# Background-limited detectivity and the BLIP condition

## Statement

A photon detector of area $A$ views a blackbody background at temperature $T_B$ through a cold aperture of half-angle $\theta$. It absorbs up to a cutoff wavelength $\lambda_c$ with constant quantum efficiency $\eta$ (electron–hole pairs per incident photon) and not beyond. The background photon flux per unit area is

$$\Phi_B=\sin^2\theta\int_0^{\lambda_c}\frac{2\pi c}{\lambda^4}\,\frac{d\lambda}{e^{hc/\lambda kT_B}-1}. \tag{1}$$

The specific detectivity is $D^*=\sqrt{A\,\Delta f}/\mathrm{NEP}$, where NEP is the signal power whose response equals the rms noise in the bandwidth $\Delta f$. For a signal at $\lambda\le\lambda_c$, background noise alone gives

$$D^*_{PD}=\frac{\lambda}{hc}\sqrt{\frac{\eta}{2\Phi_B}},\qquad D^*_{PC}=\frac{\lambda}{2hc}\sqrt{\frac{\eta}{\Phi_B}}=\frac{D^*_{PD}}{\sqrt2} \tag{2}$$

for a photodiode (PD) and a photoconductor (PC).

A photodiode at zero bias and temperature $T$, with dark resistance $R_0=(dV/dI)_{V=0}$, has

$$D^*=\frac{D^*_{PD}}{\sqrt{1+(R_0A)_c/(R_0A)}},\qquad (R_0A)_c=\frac{2kT}{q^2\eta\Phi_B}. \tag{3}$$

A photoconductor with thermal generation rate $G$ per unit area has

$$D^*=\frac{D^*_{PC}}{\sqrt{1+G/(\eta\Phi_B)}}. \tag{4}$$

The detector is called background limited (BLIP) when background noise power exceeds thermal noise power. The conditions are $R_0A>(R_0A)_c$ for the diode and $G<\eta\Phi_B$ for the photoconductor. At equality $D^*$ is lower than its limit (2) by $\sqrt2$; it approaches that limit as $R_0A/(R_0A)_c\to\infty$ or $G/(\eta\Phi_B)\to0$. The temperature of equality is $T_{BLIP}$.

Here $q>0$ is the elementary charge, $k$ is Boltzmann's constant, and spectral densities are one-sided.

## A model long-wave photoconductor

The element is a model of an n-type Hg$_{0.78}$Cd$_{0.22}$Te photoconductor. Its cutoff is assumed to be 12 µm and its quantum efficiency 0.7. The signal lies at the cutoff, and the background is at 300 K.

The f-number $F=2$ of the cold shield is defined as the distance from detector to aperture divided by the aperture diameter. Hence $\tan\theta=1/(2F)$ and

$$\sin^2\theta=\frac{1}{1+4F^2}=\frac1{17}.$$

With $x_c=hc/(\lambda_ckT_B)$, the integral in (1) becomes a series:

$$\Phi_B=2\pi c\sin^2\theta\left(\frac{kT_B}{hc}\right)^3\sum_{m=1}^{\infty}e^{-mx_c}\left(\frac{x_c^2}{m}+\frac{2x_c}{m^2}+\frac{2}{m^3}\right). \tag{5}$$

It follows from the substitution $x=hc/(\lambda kT_B)$, the expansion $1/(e^x-1)=\sum_m e^{-mx}$, and integration by parts.

For the thermal generation, the model assumes a layer thickness $d=$ 10 µm, a donor density $N_D=$ 10¹⁵ cm⁻³, a hole lifetime $\tau=$ 10⁻⁶ s, and an intrinsic density $n_i=$ 3 × 10¹³ cm⁻³ at $T_0=$ 77 K. With the equilibrium hole density taken as $n_i^2/N_D$,

$$G=\frac{n_i^2d}{N_D\tau}. \tag{6}$$

A companion diode is assumed to have the same layer and to collect every thermally generated hole. Its saturation current is $I_0=qGA$, so the ideal diode law gives $R_0A=kT/(q^2G)$.

| Quantity of the model | Value |
|---|---|
| Hemispherical flux up to cutoff | 8.21 × 10¹⁷ cm⁻² s⁻¹ |
| Flux $\Phi_B$ behind the shield | 4.83 × 10¹⁶ cm⁻² s⁻¹ |
| $D^*_{PD}$, background noise alone | 1.63 × 10¹¹ cm Hz$^{1/2}$ W⁻¹ |
| $D^*_{PC}$, background noise alone | 1.15 × 10¹¹ cm Hz$^{1/2}$ W⁻¹ |
| $G$ at $T_0$ | 9.00 × 10¹⁴ cm⁻² s⁻¹ |
| Photoconductor $D^*$ at $T_0$, from (4) | 1.14 × 10¹¹ cm Hz$^{1/2}$ W⁻¹ |
| $(R_0A)_c$ at $T_0$ | 2.45 Ω cm² |
| $R_0A$ of the companion diode at $T_0$ | 46.0 Ω cm² |
| $T_{BLIP}$, photoconductor | 95.3 K |
| $T_{BLIP}$, companion diode | 91.2 K |

Both devices meet their BLIP conditions at $T_0$. Since $D^*\propto1/\sin\theta$ at the background limit, the shield raises that limit by a factor 4.12 over a full hemispherical view.

## First derivation: radiance and noise spectra

**Flux.** Blackbody radiation contains $8\pi\nu^2\bar n\,d\nu/c^3$ photons per unit volume in the frequency interval $d\nu$, where $\bar n=1/(e^{h\nu/kT_B}-1)$. The photons travel isotropically at speed $c$. Those within solid angle $d\Omega$ at angle $\vartheta$ from the normal therefore deliver the flux

$$\frac{8\pi\nu^2\bar n}{c^3}\,d\nu\;c\cos\vartheta\,\frac{d\Omega}{4\pi}.$$

Over the cone,

$$\int\cos\vartheta\,d\Omega=2\pi\int_0^\theta\cos\vartheta\sin\vartheta\,d\vartheta=\pi\sin^2\theta.$$

The flux in $d\nu$ is thus $2\pi\nu^2\sin^2\theta\,\bar n\,d\nu/c^2$. With $\nu=c/\lambda$ and $|d\nu|=c\,d\lambda/\lambda^2$, summation over wavelengths up to $\lambda_c$ gives (1).

**Photodiode.** A signal power $P$ brings $P\lambda/(hc)$ photons per second and produces the current

$$i_s=\mathcal R P,\qquad \mathcal R=\frac{\eta q\lambda}{hc}.$$

Background photons release charges $q$ independently at the rate $r=\eta\Phi_BA$. Carson's theorem gives their low-frequency current spectrum as $2q^2r$. The dark diode at zero bias is in thermal equilibrium, so Nyquist's theorem gives $4kT/R_0$. The two noises are independent and their spectra add:

$$S_i=2q^2\eta\Phi_BA+\frac{4kT}{R_0}.$$

Setting $\mathcal R\,\mathrm{NEP}=\sqrt{S_i\Delta f}$ yields

$$D^*=\mathcal R\sqrt{\frac{A}{S_i}}
=\frac{\eta q\lambda}{hc}\left[2q^2\eta\Phi_B+\frac{4kT}{R_0A}\right]^{-1/2}.$$

Taking $2q^2\eta\Phi_B$ out of the bracket gives (3). As $R_0A\to\infty$, the first formula of (2) remains. The two noise terms are equal at $R_0A=2kT/(q^2\eta\Phi_B)$.

**Photoconductor.** Let $N$ be the number of holes that take part in generation and recombination. Pairs appear at the total rate $g=(\eta\Phi_B+G)A$, and each hole recombines with probability $1/\tau$ per unit time. The mean obeys $d\bar N/dt=g-\bar N/\tau$, so $\bar N=g\tau$ in the steady state.

For the variance $\sigma_N^2$, random births and deaths supply the sum of their rates, while relaxation removes fluctuations:

$$\frac{d\sigma_N^2}{dt}=g+\frac{\bar N}{\tau}-\frac{2\sigma_N^2}{\tau}=0
\quad\Rightarrow\quad \sigma_N^2=g\tau.$$

A deviation decays on average as $e^{-s/\tau}$. The autocovariance is therefore $g\tau e^{-|s|/\tau}$, and the Wiener–Khinchin theorem gives

$$S_N(\omega)=4\int_0^\infty g\tau e^{-s/\tau}\cos\omega s\,ds=\frac{4g\tau^2}{1+\omega^2\tau^2}.$$

Each pair carries the current $q/t_{tr}$ while it exists, where $t_{tr}$ is the transit time defined by the sum of the electron and hole drift velocities. With the photoconductive gain $\gamma=\tau/t_{tr}$, the current noise at $\omega\tau\ll1$ is

$$S_i=4q^2\gamma^2(\eta\Phi_B+G)A.$$

The signal responsivity is $\gamma\mathcal R$. The gain cancels from the ratio:

$$D^*=\gamma\mathcal R\sqrt{\frac{A}{S_i}}
=\frac{\eta\lambda}{2hc\sqrt{\eta\Phi_B+G}}.$$

This is (4), and for $G\to0$ it is the second formula of (2). $\square$

## Second derivation: mode counting and counted charge

**Flux.** Consider plane waves that are periodic across an area $A$. Their transverse wavevectors $\mathbf k_\parallel$ have density $A/(4\pi^2)$. At frequency $\nu$, the waves inside the cone fill the disk $|\mathbf k_\parallel|\le(2\pi\nu/c)\sin\theta$. With two polarisations, the number of transverse channels is

$$M(\nu)=2\,\frac{A}{4\pi^2}\,\pi\left(\frac{2\pi\nu}{c}\right)^2\sin^2\theta
=\frac{2\pi A\nu^2}{c^2}\sin^2\theta.$$

In one channel, the longitudinal states have density $dk_z/(2\pi)$ per unit length and group velocity $v_z=2\pi\,d\nu/dk_z$. The photon rate is the product $\bar n v_z\,dk_z/(2\pi)=\bar n\,d\nu$. Hence

$$\Phi_B=\frac1A\int_{c/\lambda_c}^{\infty}M(\nu)\,\bar n(\nu)\,d\nu,$$

which is (1) written in frequency.

**Window and bandwidth.** Let the current be averaged over a window of duration $t_w$. The power response of this average is $[\sin(\pi ft_w)/(\pi ft_w)]^2$, so its noise bandwidth is

$$\Delta f=\int_0^\infty\left[\frac{\sin(\pi ft_w)}{\pi ft_w}\right]^2df=\frac1{2t_w}.$$

**Photodiode.** The background produces a Poisson count with mean and variance $\eta\Phi_BAt_w$. The ideal diode law

$$I=I_0\left(e^{qV/kT}-1\right)$$

describes two opposed carrier streams. At zero bias each has the mean count $I_0t_w/q$. Their mean currents cancel, while their independent Poisson variances add.

Differentiation at $V=0$ gives $1/R_0=qI_0/(kT)$, or $I_0=kT/(qR_0)$. The variance of the net count is therefore

$$\sigma^2=\eta\Phi_BAt_w+\frac{2kT\,t_w}{q^2R_0}.$$

The signal power that changes the mean count by $\sigma$ satisfies

$$\eta\,\frac{\mathrm{NEP}\,\lambda}{hc}\,t_w=\sigma.$$

Consequently,

$$D^*=\sqrt{\frac{A}{2t_w}}\;\frac{\eta\lambda t_w}{hc\,\sigma}
=\frac{\eta\lambda}{hc}\left[2\left(\eta\Phi_B+\frac{2kT}{q^2R_0A}\right)\right]^{-1/2}.$$

This is (3). Equality of the two variances gives $(R_0A)_c$, and removal of the dark streams gives $D^*_{PD}$.

**Photoconductor.** A pair that lives for time $u$ delivers the charge $qu/t_{tr}$. Lifetimes have the distribution $e^{-u/\tau}/\tau$, with moments

$$\langle u\rangle=\tau,\qquad \langle u^2\rangle=2\tau^2.$$

For $t_w\gg\tau$, pairs cut by the ends of the window are left out. The number of generated pairs is Poisson distributed with mean $K=(\eta\Phi_B+G)At_w$. For a Poisson number of independent contributions, the variance of the sum is the mean number times the mean square contribution:

$$\sigma_Q^2=K\,\frac{q^2\langle u^2\rangle}{t_{tr}^2}=2Kq^2\gamma^2.$$

The signal charge is $q\gamma\eta P\lambda t_w/(hc)$. Setting it equal to $\sigma_Q$ and using $\Delta f=1/(2t_w)$,

$$D^*=\sqrt{\frac{A}{2t_w}}\;\frac{\eta\lambda t_w}{hc\sqrt{2K}}
=\frac{\eta\lambda}{2hc\sqrt{\eta\Phi_B+G}}.$$

This is (4), with $D^*_{PC}$ as its limit for $G\to0$. The spread of lifetimes doubles the variance relative to pairs that all deliver the mean charge, and so produces the factor $\sqrt2$ in (2). $\square$

## From the condition to a temperature

For the model layer, take $n_i^2\propto T^3e^{-E_g/kT}$ with a fixed gap $E_g=hc/\lambda_c$. Let $G_0=G(T_0)$, $y=E_g/(kT)$ and $y_0=E_g/(kT_0)$. Then

$$G(T)=G_0\left(\frac{y_0}{y}\right)^3e^{y_0-y}.$$

The photoconductor reaches equality at $G=\eta\Phi_B$. For the companion diode, insertion of $R_0A=kT/(q^2G)$ into $R_0A=(R_0A)_c$ gives $2G=\eta\Phi_B$. Both cases read $bG=\eta\Phi_B$, with $b=1$ for the photoconductor and $b=2$ for the diode. Taking the cube root after rearrangement,

$$\frac y3\,e^{y/3}=\frac{y_0}{3}\,e^{y_0/3}\left(\frac{bG_0}{\eta\Phi_B}\right)^{1/3}.$$

The principal Lambert function $W$, defined by $We^W=z$ for $z>0$, solves this equation:

$$T_{BLIP}=\frac{E_g}{3k\,W\!\left[\dfrac{y_0}{3}e^{y_0/3}\left(\dfrac{bG_0}{\eta\Phi_B}\right)^{1/3}\right]}. \tag{7}$$

Because $d\ln G/dT=3/T+E_g/(kT^2)>0$, the solution is unique and the BLIP condition holds below it. The diode has the lower $T_{BLIP}$, since it reaches equality at half the generation rate.

The diode's detectivity starts higher by nearly $\sqrt2$, but the two curves draw together on warming. They show $D^*$ from (3) and (4) against the detector temperature $T$ for the model layer, with the signal at the cutoff of 12 µm, $\eta=$ 0.7, $F=2$ and the background at 300 K held fixed. At its own $T_{BLIP}$, marked by a vertical line, each curve has fallen by a factor $\sqrt2$ from its background limit.

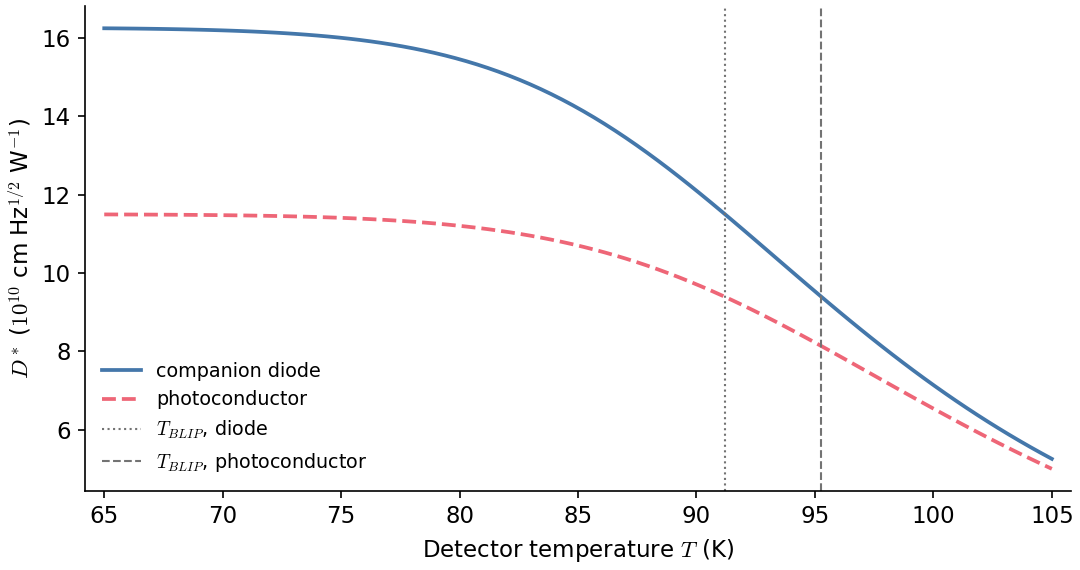

## What each route assumes

**Both routes** take a uniform background that fills the cone, a detector small compared with its distance from the aperture, and a shield that adds no photons. Photon arrivals are independent, the signal is too weak to change the noise, and amplifier noise is left out. In the photoconductor, holes recombine with a constant lifetime before they are swept out, and Johnson noise is left out.

**The first route** assumes isotropic blackbody radiation and stationary noise at frequencies well below the inverse response times. Its diode result needs thermal equilibrium in the dark and a thermal noise unchanged by illumination. It does not need the ideal diode law. Its photoconductor result needs the mean relaxation law and the balance of birth and death rates.

**The second route** assumes equilibrium occupation of plane-wave channels and a window long compared with the response times. Its diode result needs the ideal diode law and two independent Poisson streams, in place of Nyquist's theorem. Its photoconductor result needs exponentially distributed, independent lifetimes, in place of a noise spectrum.

**The temperature formula** further assumes (6), a fixed gap, fixed $N_D$ and $\tau$, and the stated temperature law of $n_i$. The companion diode also needs the ideal diode law with complete collection.